Appendix A. Interface charge, surface barrier and critical cap thickness of a polarisation-induced GaN p-channel, inferred from hole densities

A.1 Structure and premises

An undoped GaN cap of thickness t_c lies on an undoped AlN barrier of thickness t_b, which lies on a thick GaN buffer. The polarisation is discontinuous at the two interfaces and leaves a fixed sheet charge at each. The crystal is oriented so that the upper interface, between cap and barrier, carries −S and the lower one +S, with S > 0. The unknowns are S and the surface barrier φ for holes. They are to be inferred from the hole densities of samples that differ in t_c, together with the critical cap thickness t* below which the hole channel is empty.

The depth z runs along the c axis from the surface, z = 0, into the crystal. The field F is positive when it points towards larger z, q is the positive elementary charge, φ is in volts and the GaN gap E_g is an energy. The model rests on five premises.

1. The layers are laterally uniform and the interfaces are sharp. Cap and buffer have the same polarisation, so the two fixed charges are equal and opposite. The static permittivity along z is ε_c in GaN and ε_b in AlN.

2. The structure is in equilibrium. Its single Fermi level is the zero of energy.

3. Surface states hold the Fermi level at qφ above the valence band edge at z = 0, with 0 < qφ < E_g. Both φ and S are the same in all samples.

4. The mobile carriers form sheets of zero thickness on the GaN side of each interface, with p holes per unit area at the upper one and n electrons per unit area at the lower one. An occupied sheet holds its GaN band edge at the Fermi level. The hole sheet is empty if the valence edge there lies below the Fermi level. The layers hold no other charge.

5. The field in the buffer vanishes, and the band offsets are the same at both interfaces.

A.2 Hole density and critical thickness

Let U(z) be the electrostatic energy of an electron, with its constant chosen so that U is the valence edge in the cap. Then dU/dz = qF. The band offset met on entering the barrier is given back on leaving it, so U is also the valence edge in the buffer, and U + E_g is the conduction edge there. By premise 4 the field has a constant value F_c in the cap and a constant value F_b in the barrier.

The surface fixes U(0) = −qφ, and the occupied electron sheet fixes U(t_c + t_b) = −E_g. Integration of the field between these depths gives

F_c t_c + F_b t_b = φ − E_g/q.  (A1)

Gauss's law at the upper and at the lower interface reads

ε_b F_b − ε_c F_c = qp − S,  −ε_b F_b = S − qn.  (A2)

If holes are present, U(t_c) = 0 as well. Hence F_c = φ/t_c, and (A1) gives F_b = −E_g/(q t_b): the potential changes by one GaN gap across the barrier. Insertion in (A2) yields

qp = S − ε_c φ/t_c − S_b,  qn = S − S_b,  with S_b = ε_b E_g/(q t_b).  (A3)

The charge S is thus shared between the holes, the field in the cap and the field in the barrier. With the abbreviations

A = (S − S_b)/q,  B = ε_c φ/q,  (A4)

the hole density is a straight line in the reciprocal cap thickness,

p = A − B/t_c,  (A5)

and the electron density is n = A for every cap that has holes beneath it. A positive p requires A > 0, that is t_b > ε_b E_g/(qS), which is taken to hold from here on. It also requires a cap thicker than

t* = B/A = ε_c φ/[S − ε_b E_g/(q t_b)].  (A6)

For a thinner cap the condition U(t_c) = 0 is replaced by p = 0. Equations (A2) then give F_c = qn/ε_c and F_b = (qn − S)/ε_b. Insertion in (A1), with the length ℓ = ε_c t_b/ε_b, gives

n = (Aℓ + B)/(t_c + ℓ).  (A7)

The valence edge at the upper interface is now

U(t_c) = −qφ + qF_c t_c = (q²/ε_c) Aℓ (t_c − t*)/(t_c + ℓ).

It is negative for t_c < t*, as premise 4 demands of an empty hole sheet. At t_c = t* it reaches zero and (A7) gives n = A, so the two branches join continuously.

A.3 Data

The readings in Table A1 were made up for this exercise and are rounded as data are. What is inferred from them describes the model and is no measured property of GaN or AlN. Six samples at 300 K share one AlN barrier of thickness t_b = 10 nm. The entry pᵢ is the density of the hole sheet by itself, and tᵢ is the reading of the cap thickness.

Table A1. Cap thickness and hole density.

i    tᵢ (nm)    pᵢ (cm⁻²)
1    5.0    1.03 × 10¹³
2    7.0    1.71 × 10¹³
3    10.0    2.42 × 10¹³
4    15.0    2.88 × 10¹³
5    20.0    3.01 × 10¹³
6    30.0    3.32 × 10¹³

Each density has a random error of standard deviation σ_p = 6 × 10¹¹ cm⁻², and each cap thickness one of standard deviation σ_t = 0.1 nm. These errors have zero mean and are independent of one another. A further sample on the same barrier, with a cap of t₀ = 2.0 nm, shows no holes and an electron density n₀ = 4.18 × 10¹³ cm⁻², with the same random errors. It is kept out of the fit and serves below as a test of the empty branch.

Three compiled values enter: the GaN gap E_g = 3.44 eV (Wing 2021), and the static relative permittivities along c, 10.4 for GaN (Ioffe Institute) and 9.21 for AlN (Feneberg 2013). They are treated as free of error. They give S_b/q = 1.75 × 10¹³ cm⁻² and ℓ = 11.3 nm.

A.4 Inversion

All errors are carried to first order. Let the density reading of sample i exceed the true value by aᵢ, and the thickness reading by dᵢ. With xᵢ = 1/tᵢ, equation (A5) gives

pᵢ = A − B/(tᵢ − dᵢ) + aᵢ = A − Bxᵢ + eᵢ,  eᵢ = aᵢ − Bxᵢ²dᵢ.  (A8)

Both errors therefore act as one effective error eᵢ of the density, with variance

σᵢ² = σ_p² + (Bσ_t/tᵢ²)².  (A9)

The weights wᵢ = 1/σᵢ² contain the unknown B. For this purpose it is taken from the two end samples, B₀ = (p₆ − p₁)/(x₁ − x₆) = 1.37 × 10¹⁴ nm cm⁻², and the weights are then held fixed. Any positive weights return the true line from data without error, so an error in the weights affects the estimates at second order.

Write W = Σwᵢ, and let ⟨y⟩ = Σwᵢyᵢ/W be the weighted mean of any quantity y. The spread of the abscissae is measured by

Q = Σwᵢ(xᵢ − ⟨x⟩)² = W(⟨x²⟩ − ⟨x⟩²).

The estimates minimise χ² = Σwᵢrᵢ², where rᵢ = pᵢ − A + Bxᵢ is the residual. The conditions ∂χ²/∂A = 0 and ∂χ²/∂B = 0 are Σwᵢrᵢ = 0 and Σwᵢxᵢrᵢ = 0. The first gives A in terms of B, and the second then gives B:

A = ⟨p⟩ + B⟨x⟩,  B = −Σwᵢ(xᵢ − ⟨x⟩)pᵢ/Q.  (A10)

For Table A1 the means are ⟨x⟩ = 0.0887 nm⁻¹ and ⟨p⟩ = 2.53 × 10¹³ cm⁻². The line has A = 3.76 × 10¹³ cm⁻² and B = 1.39 × 10¹⁴ nm cm⁻². Solving (A4) for the parameters and using (A6),

S/q = A + S_b/q = 5.51 × 10¹³ cm⁻², or S = 0.0884 C/m²,

φ = qB/ε_c = 2.41 V,

t* = B/A = 3.68 nm.

These values satisfy the conditions under which they were derived. The energy qφ lies inside the gap. The barrier is thicker than ε_b E_g/(qS) = 3.18 nm. All six fitted caps are thicker than t*, and the cap t₀ is thinner. The minimum of χ² is 3.5, against the expectation of 4 that least-squares theory gives for six readings with correct variances and two linear parameters. Table A2 lists the effective errors and the residuals.

Table A2. Effective error, normalised residual and share fᵢ of the variance of t*, defined in (A15).

i    σᵢ (cm⁻²)    rᵢ/σᵢ    fᵢ (%)
1    8.1 × 10¹¹    0.48    55.9
2    6.6 × 10¹¹    -1.10    25.2
3    6.2 × 10¹¹    0.69    4.2
4    6.0 × 10¹¹    0.67    0.3
5    6.0 × 10¹¹    -1.01    3.7
6    6.0 × 10¹¹    0.31    10.7

A.5 Propagation of the random errors

Let δ denote an inferred value minus the true one. The estimates (A10) are linear in the densities, so

δ⟨p⟩ = Σwᵢeᵢ/W,  δB = −Σwᵢ(xᵢ − ⟨x⟩)eᵢ/Q,  δA = δ⟨p⟩ + ⟨x⟩δB.  (A11)

The eᵢ are independent and have variances 1/wᵢ. The variance of ⟨p⟩ is therefore 1/W and that of B is 1/Q. Their covariance is proportional to Σwᵢ(xᵢ − ⟨x⟩), which vanishes by the definition of the mean. The last relation in (A11) then gives

σ_A² = 1/W + ⟨x⟩²/Q,  σ_B² = 1/Q,  cov(A, B) = ⟨x⟩/Q.  (A12)

At fixed t_b the standard deviation of S/q equals σ_A = 5.2 × 10¹¹ cm⁻², and that of φ is qσ_B/ε_c = 0.087 V. Their correlation coefficient is that of A and B, namely ⟨x⟩/√⟨x²⟩ = 0.86. It is positive because a larger interface charge raises the hole density while a larger surface barrier lowers it, so that errors of equal sign partly cancel in (A5).

At any x = 1/t_c the fitted density is ⟨p⟩ − B(x − ⟨x⟩). Its two terms are uncorrelated, so its variance is

v(x) = 1/W + (x − ⟨x⟩)²/Q.  (A13)

The hole density is thus best determined at a cap thickness of 1/⟨x⟩ = 11.3 nm, where its standard deviation is 2.6 × 10¹¹ cm⁻².

The critical thickness is the zero of the line, at x* = 1/t*. Differentiation of t* = B/A and use of (A11) give

δt* = (δB − t*δA)/A = −(t*/A)[δ⟨p⟩ − (x* − ⟨x⟩)δB].  (A14)

The square bracket is the error of the fitted density at x*. The standard deviation of t* is consequently (t*/A)√v(x*) = 0.093 nm. Adding the relative errors of A and B in quadrature would drop the covariance and give the larger value 0.14 nm.

To find which readings carry this error, insert (A11) in (A14):

δt* = −(t*/A) Σwᵢgᵢeᵢ,  gᵢ = 1/W + (xᵢ − ⟨x⟩)(x* − ⟨x⟩)/Q.

Sample i contributes to the variance of t* the fraction

fᵢ = wᵢgᵢ²/v(x*),  (A15)

and these fractions add up to 1. By Table A2 the two thinnest caps together supply 81 % of the variance.

A.6 Test on the sample without holes

Equation (A7) predicts the electron density under the thin cap from A and B with no further parameter. For t_c = t₀ it gives n = 4.24 × 10¹³ cm⁻². The error that the fit passes to this prediction is

δn = (ℓδA + δB)/(t₀ + ℓ) = [ℓδ⟨p⟩ + (1 + ℓ⟨x⟩)δB]/(t₀ + ℓ).

The error of the reading t₀ enters through ∂n/∂t_c = −n/(t₀ + ℓ), and the reading n₀ has its own error σ_p. These contributions are independent, so the difference n₀ − n has the variance

σ₀² = [ℓ²/W + (1 + ℓ⟨x⟩)²/Q + n²σ_t²]/(t₀ + ℓ)² + σ_p².  (A16)

The difference is −6.0 × 10¹¹ cm⁻², and σ₀ = 1.0 × 10¹² cm⁻². The parameters inferred on the branch with holes thus reproduce the reading on the empty branch within one standard deviation.

How do the two sheet densities change as the cap thickness passes through t*? The figure shows p and n against t_c for the fitted A and B at t_b = 10 nm, together with the six hole readings and the test reading n₀. Above t* = 3.68 nm the hole density rises from zero according to (A5) while n stays at A = 3.76 × 10¹³ cm⁻²; below t* the hole sheet is empty, and n grows with decreasing t_c according to (A7), passing close to the reading n₀ that was kept out of the fit.

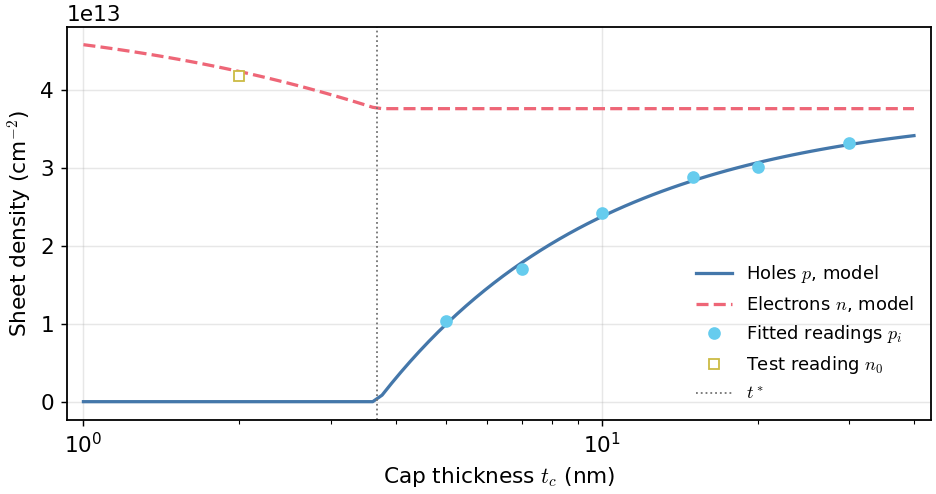

A.7 Errors common to all samples

An error shared by all readings is not contained in (A12). Four such errors are considered, each with the weights held fixed.

Density scale. If every density is read too high by a factor 1 + η, equation (A10) multiplies both A and B by that factor. Then δS = ηqA and δφ = ηφ, while the ratio t* is unchanged.

Thickness scale. If every cap is read too thick by a factor 1 + λ, each xᵢ is divided by that factor. The intercept A is unchanged and B is multiplied by 1 + λ. Then δS = 0, δφ = λφ and δt* = λt*. Both scale errors map a straight line in x onto a straight line, so the residuals cannot reveal them.

Thickness offset. If every cap is read too thick by the same length d, equation (A8) gives eᵢ = −Bdxᵢ². Define

κ = Σwᵢ(xᵢ − ⟨x⟩)xᵢ²/Q,

which is the weighted slope of x² against x and equals 0.222 nm⁻¹ here. Equation (A11) gives δ⟨p⟩ = −Bd⟨x²⟩ and δB = Bκd. With (A14) and B/A = t* the shifts are

δS = qBd(κ⟨x⟩ − ⟨x²⟩),  δφ = φκd,  δt* = t*²d[⟨x²⟩ + κ(x* − ⟨x⟩)].  (A17)

For the present set of caps δt*/d = 0.69.

Barrier thickness. The fit of A and B does not use t_b, so an error δt_b leaves the inferred φ and t* unchanged. It enters S through the term S_b, and δS = −S_b δt_b/t_b.

For the exercise the four errors are given as independent, with zero mean and standard deviations of 3 % for η, 2 % for λ, 0.2 nm for d and 0.2 nm for δt_b. Table A3 shows the signed shift caused by a positive error of one standard deviation in each, and the sum in quadrature of these shifts and the random error.

Table A3. Error budget.

Source    S/q (cm⁻²)    φ (V)    t* (nm)
Random errors    5.2 × 10¹¹    0.087    0.093
Density scale    1.1 × 10¹²    0.072    0
Thickness scale    0    0.048    0.074
Thickness offset    2.5 × 10¹¹    0.107    0.139
Barrier thickness    −3.5 × 10¹¹    0    0
Combined    1.3 × 10¹²    0.163    0.183

The largest entry for S comes from the density scale, and the largest for φ and t* from the thickness offset. Under premises 1 to 5 the result is S/q = 5.51 × 10¹³ cm⁻² with a standard deviation of 1.3 × 10¹² cm⁻², φ = (2.41 ± 0.16) V and t* = (3.68 ± 0.18) nm.

A.8 What one barrier thickness leaves undetermined

Let premise 4 be widened so that an occupied hole sheet holds the valence edge at Δ_p above the Fermi level, and the electron sheet holds the conduction edge at Δ_n below it. Both energies are assumed to be the same in all samples, and the hole sheet is empty when U(t_c) < Δ_p. With holes present the conditions become U(t_c) = Δ_p and U(t_c + t_b) = −E_g − Δ_n. The fields are F_c = (φ + Δ_p/q)/t_c and F_b = −(E_g + Δ_p + Δ_n)/(q t_b). Gauss's law (A2) again gives the line (A5), now with

qA = S − ε_b(E_g + Δ_p + Δ_n)/(q t_b),  qB = ε_c(φ + Δ_p/q).  (A18)

On the empty branch the right side of (A1) becomes φ − (E_g + Δ_n)/q, which leads to (A7) with these same A and B. Neither the six hole densities nor the electron density n₀ can therefore separate Δ_p and Δ_n from S and φ. For assumed values Δ_p = 0.1 eV and Δ_n = 0.4 eV, the same data give a φ lower by 0.10 V and an S/q higher by 2.5 × 10¹² cm⁻². The second shift exceeds the combined standard deviation in Table A3.

A second series of samples, with barrier thickness t_b′ and intercept A′, separates S if Δ_p and Δ_n are unchanged. By (A18) the product qAt_b is linear in t_b with slope S, so

S = q(A′t_b′ − At_b)/(t_b′ − t_b).

If the second barrier is twice as thick as the first, S/q equals twice A′ minus A. Independent random errors σ_A in the two intercepts then give S/q a standard deviation of √5 σ_A = 1.2 × 10¹² cm⁻².

The critical thickness needs no such separation. It is the ratio B/A of the fitted coefficients, so its inferred value of 3.68 nm is independent of the gap, the two permittivities, the density scale and the energies Δ_p and Δ_n.